# Selecting acoustic lines with the pump or the probe

A short light pulse absorbed in a periodic stack of layers starts sound waves, and a delayed probe pulse records them as oscillations of the reflectivity. Each acoustic wavevector $q$ enters the record with a weight that is a product: how strongly the pump generates it, times how strongly the probe detects it. An experimenter can therefore select lines at either end.

Consider 130 periods of 5 nm GaAs and 3 nm AlAs on a GaAs substrate, modelled as elastic continua with rough typical constants. The pump acts on the GaAs wells and fades with depth over 300 nm. It favours $q=0$. The probe, with wavevector $k$ inside the stack, is reflected best by sound with $q=2k=0.054\ \text{nm}^{-1}$. Periodicity folds the acoustic branch back to $q=0$, so these two preferences pick out three frequencies, the black dots in panel (a).

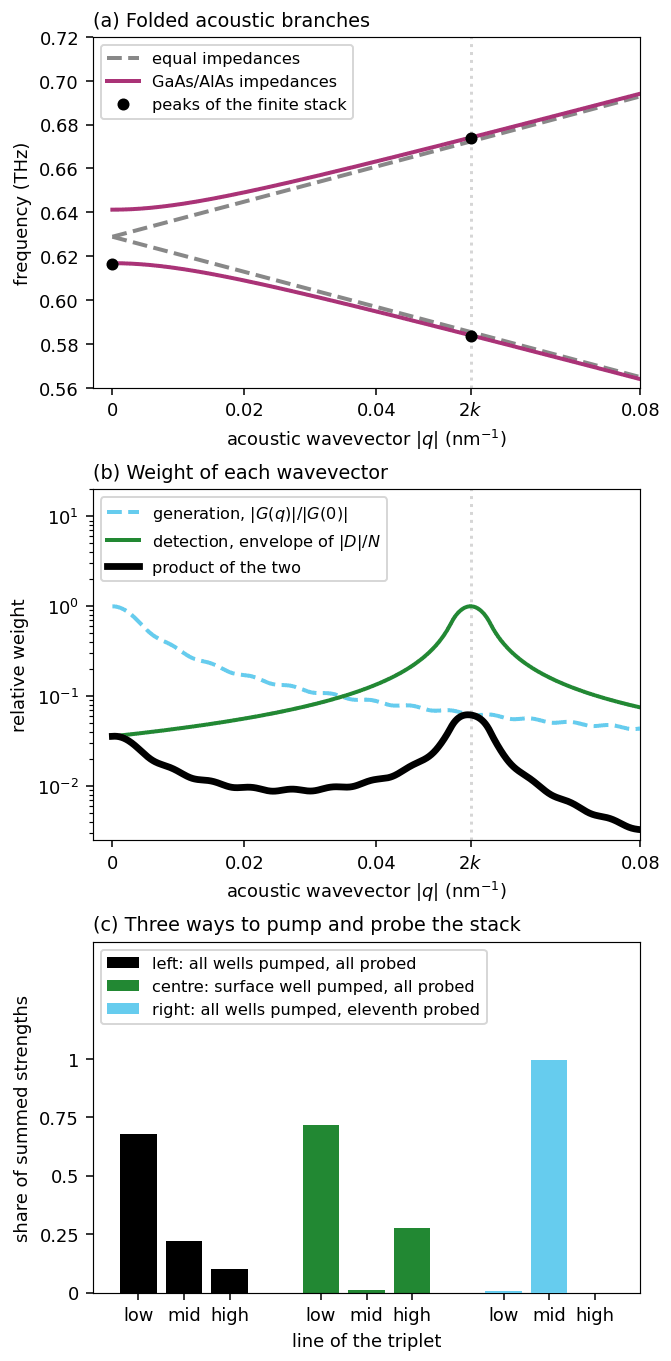

The bars in panel (c) come from solving the motion of the finite stack in time. Each group is scaled to its own sum, so it shows the balance among the lines, not the size of the signal.

**Pump one well, probe all.** A single source has no preferred wavevector. In panel (b) this amounts to making the dashed generation curve flat, which leaves the green curve in charge. Its height at the left edge shows how little of the central line should survive, and the middle green bar agrees. This is the choice for timing the layers. To lowest order in the impedance contrast, the mean frequency of the two dots on the dotted line is $1/T$, where $T$ is the time sound needs to cross one period. Two strong side lines are all that this requires.

**Pump all, probe one well.** Now detection is flat and generation decides. The central line stands almost alone, which suits following the edge of the acoustic gap without neighbours. The dashed curve at $2k$ would still allow each side line about 6% of the central strength, yet the bars show far less. Part of the reason is timing: the wavefront from the surface passes the eleventh well early, when the time window used for the spectrum is still nearly closed. Deeper wells give a weaker contrast.

**Pump all, probe all.** No line dominates completely, and this balance allows a measurement that neither selective scheme supports well: finding the thickness of a period from the frequencies and the known $2k$.

Let $S$ be half the separation of the two side lines, and $g$ the distance of the central line below their mean. The dots give $S\approx0.045$ THz and $g\approx0.013$ THz. The central line sits at the lower gap edge because stress that is uniform within each well drives only the mode with even strain, which here is the lower one. Thus $g$ is half the gap. The impedance contrast mixes two opposite-running waves, and near the gap their frequencies obey

$$S^2=g^2+\left(\frac{\bar v\,2k}{2\pi}\right)^2,$$

where $\bar v$ is the mean sound velocity. Hence

$$\bar v\approx\frac{2\pi\sqrt{0.045^2-0.013^2}}{0.054}\approx5.0\ \text{nm/ps}.$$

Multiply this by $T$, obtained from your own reading of the side dots, and the product is the length of one period. It should reproduce the 8 nm that was built in. With the central line missing, one would have to set $g=0$; the velocity would then come out as 5.2 nm/ps, and the period too thick by the same 4 to 5%. The weak middle line supplies the correction.

The frequencies on which this rests are sturdier than the bar heights. The strengths assume a probe that is neither absorbed in the stack nor reflected at the substrate. In a real sample, even a small substrate reflection can raise the central line severalfold, and so change how much selection is needed.

The choice follows from the quantity wanted: a local pump for the transit time, a local probe for the gap edge, and the extended pair for the thickness.